# Does the K shell of beryllium contribute two electrons to the sum rule for β?

I want to normalise an extinction spectrum $\beta(E)$ of beryllium with the oscillator sum rule. The atom has two K electrons and two L electrons. When I integrate through the K edge, may I set the strength of each shell to two?

---

## Answer

The total is four, but the split need not be two and two.

**Premises.** Take a passive, isotropic, non-magnetic medium with linear, nonrelativistic dipole response, fields proportional to $e^{-i\omega t}$, and complex index $\tilde n$ with $\beta=\operatorname{Im}\tilde n$. At high frequency $\tilde n\to1-\omega_p^2/2\omega^2$, where $\omega_p^2=4n_ae^2/\varepsilon_0m$ counts all four electrons at atom density $n_a$. Matching this to the Kramers–Kronig relation

$$\operatorname{Re}\tilde n(\omega)-1=\frac2\pi\,\mathrm P\!\int_0^\infty\frac{\omega'\beta(\omega')}{\omega'^2-\omega^2}\,d\omega'$$

gives, with $E=\hbar\omega$,

$$\int_0^\infty E\beta\,dE=\frac\pi4(\hbar\omega_p)^2 .$$

The effective electron number

$$N_{\rm eff}(E)=\frac{16}{\pi(\hbar\omega_p)^2}\int_0^E E'\beta(E')\,dE'$$

therefore rises to 4. We work to first order in $n_a$. Then $\beta=\tfrac12\operatorname{Im}\varepsilon$, with $\varepsilon=\tilde n^2$, and $N_{\rm eff}$ is the absorbing oscillator strength per atom below $E$.

All numbers below belong to a model of beryllium: independent electrons in one Coulomb potential of assumed charge $Z^*=3$. Its K edge lies at $E_K=Z^{*2}\,\mathrm{Ry}$, or 122 eV. The assumed configuration is $1s^2\,2s^{2-x}\,2p^x$ with $x=1$, each of the six $2p$ spin orbitals having occupation $x/6$.

### The wrong attempt

**This argument is wrong, and so is its result.**

1. For light polarised along $z$, the strengths $f_{ij}=(2m/\hbar^2)(E_j-E_i)\,|\langle j|z|i\rangle|^2$ obey the Thomas–Reiche–Kuhn rule $\sum_j f_{ij}=1$ for each orbital $i$.
2. Each electron therefore supplies one unit to the absorption of its own shell.
3. The shell strengths are thus $N_K=N_L=2$ **(wrong)**, and $N_{\rm eff}$ cannot exceed 2 until K absorption begins.

### The symptom

Add up the L absorption directly. Put $w=E/E_K$. For an electron with principal quantum number $\nu$, the hydrogenic strengths into empty states, averaged over initial orientations, are

$$f_{\nu\to n}=\frac{2g(w)}{n^3}\left(\frac{n-\nu}{n+\nu}\right)^{2n},\qquad w=\frac1{\nu^2}-\frac1{n^2},$$

for the lines, and

$$\frac{df}{dw}=g(w)\,\frac{\exp[-(4/k)\arctan\nu k]}{1-e^{-2\pi/k}},\qquad k^2=w-\frac1{\nu^2},$$

for the continuum (Stobbe's formulas), with

$$g_{1s}=\frac{128}{3w^4},\qquad g_{2s}=\frac{4(4w+3)}{3w^5},\qquad g_{2p}=\frac{4(3w+2)}{9w^6}.$$

The first K transition, $1s\to2p$, lies at $3E_K/4$, or 91.8 eV. Below it, the L lines supply 1.597 and the L continuum supplies 0.457, so

$$N_{\rm eff}=2.054>2 .$$

The count has passed two before any K electron can be excited. Since $\beta\ge0$, it cannot come back down.

### The faulty line

Line 2 is at fault. The sum in line 1 runs over **all** orbitals, including occupied ones and lower ones, for which $f_{ij}$ is negative. Absorption goes upward and needs a vacancy, so it contains a different set of terms.

### The mended derivation

Let $p_i$ be the occupation of spin orbital $i$. Absorption minus stimulated emission weights a pair of orbitals by

$$p_i(1-p_j)-p_j(1-p_i)=p_i-p_j .$$

The strength of shell $A$ is then

$$N_A=\sum_{i\in A}\;\sum_{j:\,E_j>E_i}(p_i-p_j)\,f_{ij}.$$

Transitions within the L shell have zero energy and zero strength in this model, and $1s\to2s$ is forbidden by parity. The one remaining pair with both orbitals populated is $1s$ and $2p_z$, for either spin. With $a=a_0/Z^*$, where $a_0$ is the Bohr radius,

$$|\langle2p_z|z|1s\rangle|=\frac{2^7\sqrt2}{3^5}\,a,\qquad \frac{2mE_Ka^2}{\hbar^2}=1,$$

so its strength is

$$f_0=\frac34\cdot\frac{2^{15}}{3^{10}}=\frac{2^{13}}{3^9}=0.416.$$

**K shell.** Each $1s$ electron finds the fraction $x/6$ of this transition Pauli-blocked:

$$N_K=2\left(1-\frac x6f_0\right)=2-\frac{xf_0}{3}.$$

**L shell.** Because $f_{ji}=-f_{ij}$, the sum for a $2p$ electron contains a downward term, equal to $-f_0/3$ on average over the three orientations. Its upward terms must then total $1+f_0/3$. Those of a $2s$ electron total 1. Hence

$$N_L=(2-x)+x\left(1+\frac{f_0}{3}\right)=2+\frac{xf_0}{3}.$$

The L shell gains what the K shell loses:

$$\boxed{N_K=2-\Delta,\qquad N_L=2+\Delta,\qquad \Delta=\frac{2^{13}}{3^{10}}\,x}$$

The total stays 4, and $\Delta$ is independent of $Z^*$. For $x=0$, the configuration $1s^22s^2$, no dipole transition is blocked, and the faulty argument happens to give the right split.

### The size of the error

Summing the lines and integrating the continua, with $1s\to2p$ weighted by $1-x/6$, gives for $x=1$:

| Cut-off | Energy (eV) | L part | K part | $N_{\rm eff}$ |
|---|---|---|---|---|
| just below $3E_K/4$ | 91.8 | 2.054 | 0 | 2.054 |
| $E_K$ | 122 | 2.088 | 0.991 | 3.079 |
| $2E_K$ | 245 | 2.125 | 1.624 | 3.749 |
| $10E_K$ | 1225 | 2.138 | 1.853 | 3.991 |
| none | $\infty$ | 2.139 | 1.861 | 4.000 |

The wrong attempt misassigns $\Delta=0.139$ electrons per atom. It overstates the K strength by 7.5% and understates the L strength by 6.5%. Raising the cut-off cannot repair this, since the K part approaches $2-\Delta$ from below.

Raising the cut-off continuously from the K edge, with $Z^*=3$ and $x=1$ held fixed, gives the L and K parts of $N_{\rm eff}$ plotted here. The L part is already above two at the edge and levels off at $2+\Delta=2.139$, while the K part climbs towards $2-\Delta=1.861$. The two limits lie equally far on either side of the value claimed by the wrong attempt.

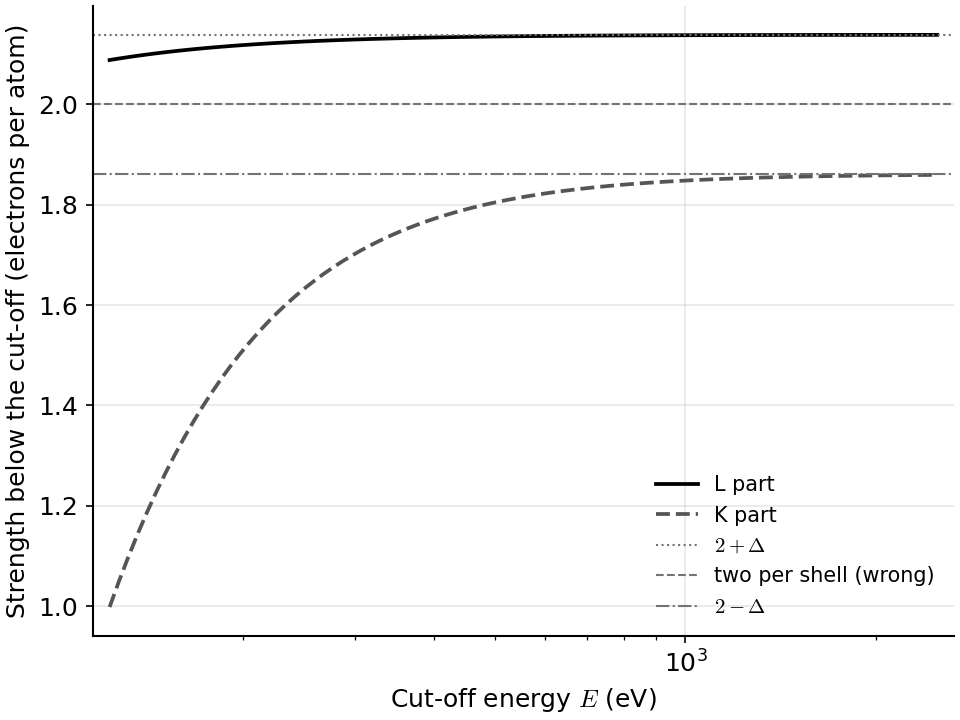

Scaling the model's K absorption to two electrons would make its contribution to $\beta$ too large by 7.5% at every energy where it absorbs. With the L absorption left as it is, the integral would then count 4.139 electrons in an atom that has four.